## Appendix A. Small-tip-angle slice selection: limits and scaling

### A.1 Model and dimensionless groups

Nuclei with gyromagnetic ratio $\gamma>0$ (angular frequency per field) and no quadrupolar or other splitting fill a uniform, unbounded medium. Their magnetisation obeys the Bloch–Torrey equation with precession term $\gamma\,\mathbf M\times\mathbf B$, relaxation times $T_1$ and $T_2$, and diffusion coefficient $D$. It starts at its equilibrium value $M_0$ along the static field, the $z$ axis.

In the frame rotating at the Larmor frequency of $z=0$, the field is taken as $(B_1(t),0,Gz)$, with $G>0$, during a pulse $0<t<T$. A refocusing lobe $(0,0,-Gz)$ follows for a time $\rho T$. Switching is instantaneous, so $\rho$ is the ratio of the lobe area to the gradient area under the pulse. Define

$$u=\frac tT-\frac12,\qquad \xi=\gamma GTz,\qquad \gamma B_1=\frac{\theta f(u)}{T},\qquad \int f\,du=1 .$$

Here $\theta$ is the tip angle on resonance, and the shape $f$ is real, even and zero for $|u|>1/2$. Integrals over $u$ cover the pulse. With $m=(M_x+iM_y)/M_0$ and $n=M_z/M_0$,

$$\begin{aligned}\partial_u m&=-i\sigma\xi m+i\theta fn-\varepsilon m+\beta\,\partial_\xi^2m,\\ \partial_u n&=-\theta f\,\mathrm{Im}\,m+(T/T_1)(1-n)+\beta\,\partial_\xi^2n,\end{aligned}\tag{A1}$$

where $\sigma=1$ in the pulse, $\sigma=-1$ in the lobe, and

$$\varepsilon=T/T_2,\qquad \beta=D\gamma^2G^2T^3 .$$

For a given shape, five groups fix the profile in $\xi$: $\theta$, $\rho$, $\varepsilon$, $\beta$ and $T/T_1$. Since $m$ is of order $\theta$, $1-n$ is of order $\theta^2$. To first order in $\theta$, therefore, $n=1$ and $T_1$ drops out.

### A.2 The linear, loss-free limit

For $n=1$ and $\varepsilon=\beta=0$, integrating (A1) to the end of the lobe gives

$$m=i\theta\,e^{i(\rho-1/2)\xi}F(\xi),\qquad F(\xi)=\int f(u)\,e^{i\xi u}\,du .\tag{A2}$$

The profile is the Fourier transform of $B_1$ at angular frequency $\gamma Gz$. If the transform has a full width at half maximum $\Delta\nu$ in hertz, the slice thickness is

$$\Delta z=\frac{2\pi\,\Delta\nu}{\gamma G}.\tag{A3}$$

Because $f$ is even, $F$ is real. The pulse thus leaves a phase $-\xi/2=-\gamma GzT/2$, which a reversed lobe of half the area, $\rho=1/2$, removes.

From here on take the raised cosine $f=1+\cos2\pi u$, for which

$$F=\frac{8\pi^2\sin(\xi/2)}{\xi(4\pi^2-\xi^2)} .$$

Its moments $\mu_k=\int u^kf\,du$ include

$$\mu_2=\frac1{12}-\frac1{2\pi^2},\qquad \mu_4=\frac1{80}-\frac1{4\pi^2}+\frac3{2\pi^4}.$$

Near the centre $F\simeq1-\mu_2\xi^2/2$, and far from it $F\simeq-8\pi^2\xi^{-3}\sin(\xi/2)\,(1+4\pi^2/\xi^2)$. The crossover is the slice edge $|\xi|=2\pi$, where $F=1/2$. Hence $\Delta\nu=2/T$ and $\Delta z=4\pi/(\gamma GT)$.

The net signal $S=\int m\,dz$ follows from (A2) by Fourier inversion:

$$S=\frac{2\pi i\theta}{\gamma GT}\,f\!\left(\tfrac12-\rho\right)=S_0\sin^2\pi\rho,\qquad S_0=i\theta\,\Delta z,\tag{A4}$$

for $0\le\rho\le1$. A small area error $\delta=\rho-1/2$ costs a fraction $\pi^2\delta^2$ of the signal. Half is lost at $|\delta|=1/4$, and without a lobe the signal vanishes at this order in $\theta$.

### A.3 Finite tip angle

Omit relaxation and diffusion, let $0<\theta<\pi$, and expand in $\xi$ instead of $\theta$. At $\xi=0$ the solution is $m=i\sin\varphi$, $n=\cos\varphi$, with

$$\varphi=\theta\left(\tfrac12+g\right),\qquad g(u)=u+\frac{\sin2\pi u}{2\pi}.$$

The central amplitude is thus $\sin\theta\simeq\theta(1-\theta^2/6)$. To first order in $\xi$, (A1) gives $\partial_u\mathrm{Re}\,m=\xi\sin\varphi$. The pulse ends with $m=i\sin\theta\,(1-i\rho_*\xi)$, where, since $g$ is odd,

$$\rho_*=\frac{\int\sin\varphi\,du}{\sin\theta}=\frac{\int\cos(\theta g)\,du}{2\cos(\theta/2)}.\tag{A5}$$

A lobe with $\rho=\rho_*$ cancels the phase gradient at the slice centre. Using $\int g^2du=1/12+5/(8\pi^2)$,

$$\rho_*=\frac12+\kappa\theta^2+O(\theta^4),\qquad \kappa=\frac1{24}-\frac5{32\pi^2}.$$

At the other end, $\theta\to\pi$, the area diverges as $C/(\pi-\theta)$, where $C=\int\cos(\pi g)\,du$ equals 0.389. Taking $\rho_*=3/4$ as the crossover, (A5) places it at a tip angle of 127°.

### A.4 Relaxation and diffusion

Return to first order in $\theta$, with $\rho=1/2$. Magnetisation created at time $u$ evolves as a wave $e^{-iq\xi}$ whose amplitude decays at the rate $\varepsilon+\beta q^2$. Its wave number rises at unit rate from $0$ to $1/2-u$, then falls to $-u$ during the lobe. The elapsed time is $1-u$, and the time integral of $q^2$ is

$$b(u)=\frac{2(\frac12-u)^3+u^3}{3}=\frac1{12}-\frac u2+u^2-\frac{u^3}3 .$$

Summing the waves gives

$$m=i\theta\int f(u)\,e^{i\xi u-\varepsilon(1-u)-\beta b(u)}\,du .\tag{A6}$$

Integration over $z$ selects $u=0$, so for any $\varepsilon$ and $\beta$

$$S=S_0\,e^{-\varepsilon-\beta/12}.\tag{A7}$$

Below, $w$ denotes the full width at half maximum of $|m|$, and $\Delta z$ remains the nominal thickness (A3).

**Small losses.** Expand (A6) to first order in $\varepsilon$ and $\beta$. Within the slice, the loss terms even in $u$ set the modulus,

$$|m|/\theta\simeq(1-\varepsilon-\beta/12)F+\beta F'' .$$

Normalised to its centre, this is $F+\beta(F''+\mu_2F)$. With $F'(2\pi)=-3/(8\pi)$ and $F''(2\pi)=7/(16\pi^2)-1/24$, the half-maximum point moves outward by $\beta/(2\pi)$, so

$$w\simeq\Delta z\left(1+\frac{\beta}{4\pi^2}\right).$$

Relaxation does not broaden the slice at this order. The odd terms add a phase $\bar u\xi$ near the centre. For $T\ll T_1$, the leading corrections to the lobe area therefore combine as

$$\rho_*\simeq\frac12+\kappa\theta^2-\bar u,\qquad \bar u=\varepsilon\mu_2+\beta\left(\frac{\mu_2}2+\frac{\mu_4}3\right).\tag{A8}$$

Finite tipping lengthens the required lobe and losses shorten it. The two cancel at $\theta_0=(\bar u/\kappa)^{1/2}$.

**Strong relaxation.** For $\beta=0$ and $p=\varepsilon+i\xi$, (A6) becomes

$$m=i\theta\,e^{(i\xi-\varepsilon)/2}\,\frac{4\pi^2(1-e^{-p})}{p\,(p^2+4\pi^2)} .$$

For $\varepsilon\gg2\pi$ this gives $|m|\propto(\varepsilon^2+\xi^2)^{-3/2}$, with a relative correction $-4\pi^2\,\mathrm{Re}\,p^{-2}$. The width tends to

$$w=\frac{2\sqrt{2^{2/3}-1}}{\gamma GT_2},$$

independent of the pulse length. This asymptote equals $\Delta z$ when $\varepsilon$ is 8.20.

**Strong diffusion.** For $\beta\to\infty$ at fixed $\varepsilon$, Laplace's method applies at the minimum of $b$, which lies at $u=1-1/\sqrt2$ with $b''=\sqrt2$. Then $|m|\propto\exp[-\xi^2/(2\sqrt2\,\beta)]$, and the width tends to

$$w=\left(8\sqrt2\,\ln2\;DT\right)^{1/2},$$

independent of the gradient. This asymptote equals $\Delta z$ at $\beta=\sqrt2\,\pi^2/\ln2$, or 20.1.

By (A7), the signal falls by a factor $e$ at $\varepsilon=1$ or at $\beta=12$, in each case before the width crossover is reached.

### A.5 The thinnest slice

At fixed gradient, a thickness $\Delta z$ requires $T=4\pi/(\gamma G\Delta z)$ and a peak field $B_1=\theta G\Delta z/(2\pi)$. Equation (A7) becomes

$$\frac S{S_0}=\exp\left[-\frac{\ell_2}{\Delta z}-\left(\frac{\ell_D}{\Delta z}\right)^3\right],\qquad \ell_2=\frac{4\pi}{\gamma GT_2},\qquad \ell_D=\left(\frac{16\pi^3D}{3\gamma G}\right)^{1/3}.\tag{A9}$$

Diffusion costs more signal than relaxation for $\Delta z<(\ell_D^3/\ell_2)^{1/2}$. Define the limiting thickness $\Delta z_e$ by $S/S_0=1/e$, so that $\Delta z_e^3=\ell_2\Delta z_e^2+\ell_D^3$. The two lengths coincide at

$$G_\times=\frac1\gamma\left(\frac{12}{DT_2^3}\right)^{1/2},$$

and expanding the cubic on either side gives

$$\Delta z_e\simeq\begin{cases}\ell_2+\ell_D^3/\ell_2^2,&G\ll G_\times,\\ \ell_D+\ell_2/3,&G\gg G_\times.\end{cases}$$

The limiting thickness scales as $G^{-1}$ in weak gradients and as $G^{-1/3}$ in strong ones.

### A.6 A ⁷Li slice in a model separator

Represent ⁷Li in an electrolyte-filled battery separator by the medium of Section A.1, with $T\ll T_1$. The assumed parameters are 10⁸ rad s⁻¹ T⁻¹ for $\gamma$, 10⁻¹⁰ m²/s for $D$ and 50 ms for $T_2$; all results are the model's. In a gradient of 10 T/m, (A6) and (A7) give:

| $\Delta z$ (µm) | $T$ (ms) | $\varepsilon$ | $\beta$ | $w/\Delta z$ | $S/S_0$ |
|---|---|---|---|---|---|
| 20 | 0.628 | 0.0126 | 0.0248 | 1.001 | 0.985 |
| 10 | 1.26 | 0.0251 | 0.198 | 1.005 | 0.959 |
| 5 | 2.51 | 0.0503 | 1.59 | 1.044 | 0.833 |
| 2 | 6.28 | 0.126 | 24.8 | 1.642 | 0.112 |

The lengths $\ell_2$ and $\ell_D$ are 0.251 µm and 2.55 µm, and diffusion is the larger loss below 8.11 µm. The gradient is more than ten times $G_\times$, which is 0.310 T/m. The limiting thickness, 2.63 µm, thus lies on the diffusion branch, where halving it takes eight times the gradient at leading order.

The plot below shows the limiting thickness $\Delta z_e$, the nominal thickness at which $S/S_0=1/e$, against the gradient, with $\gamma$ as above, $D$ held at 10⁻¹⁰ m²/s and $T_2$ at 50 ms. It follows $\ell_2\propto G^{-1}$ in weak gradients and bends over to $\ell_D\propto G^{-1/3}$ in strong ones, where a further increase of the gradient gains much less. At $G_\times$, where the two lengths cross, $\Delta z_e$ is 1.47 times their common value.

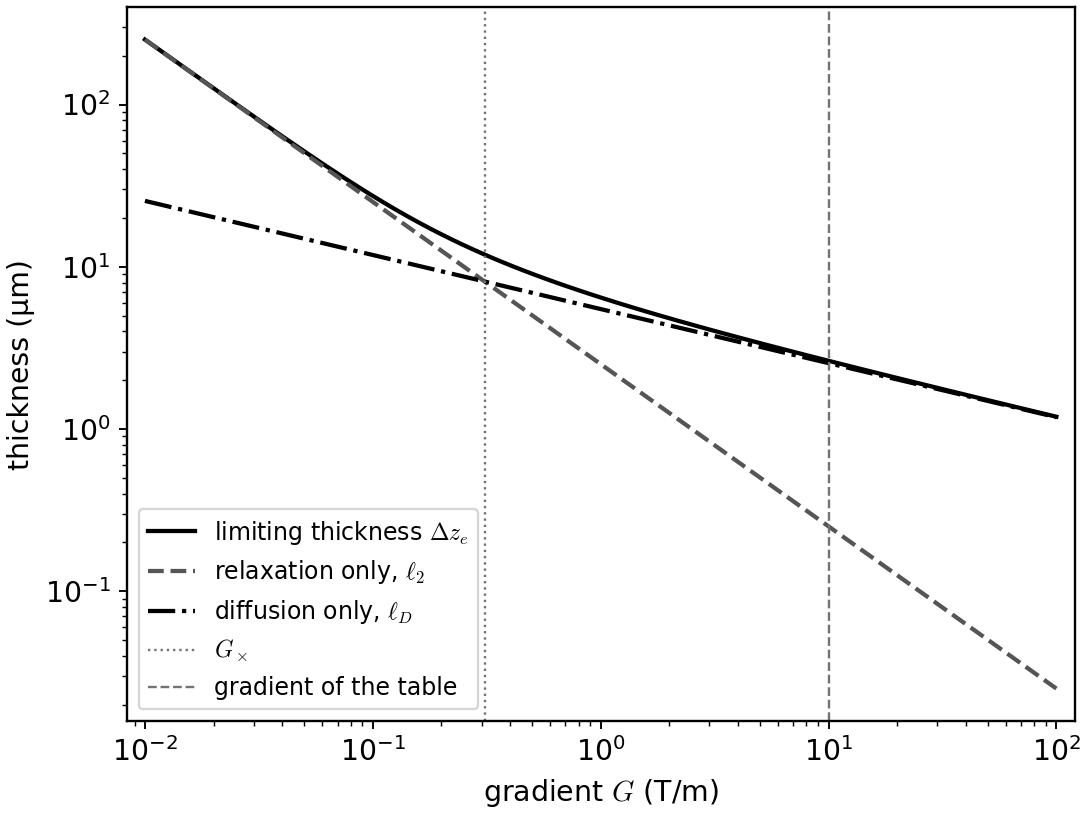

For the 10 µm slice and $\theta=\pi/6$, the peak field is 8.33 × 10⁻⁶ T. In (A8), finite tipping adds 0.00708 to the area ratio and the losses subtract 0.00423, giving 0.503 for $\rho_*$. At a tip angle of 23° these corrections cancel, and the half-area lobe refocuses the slice centre to this order.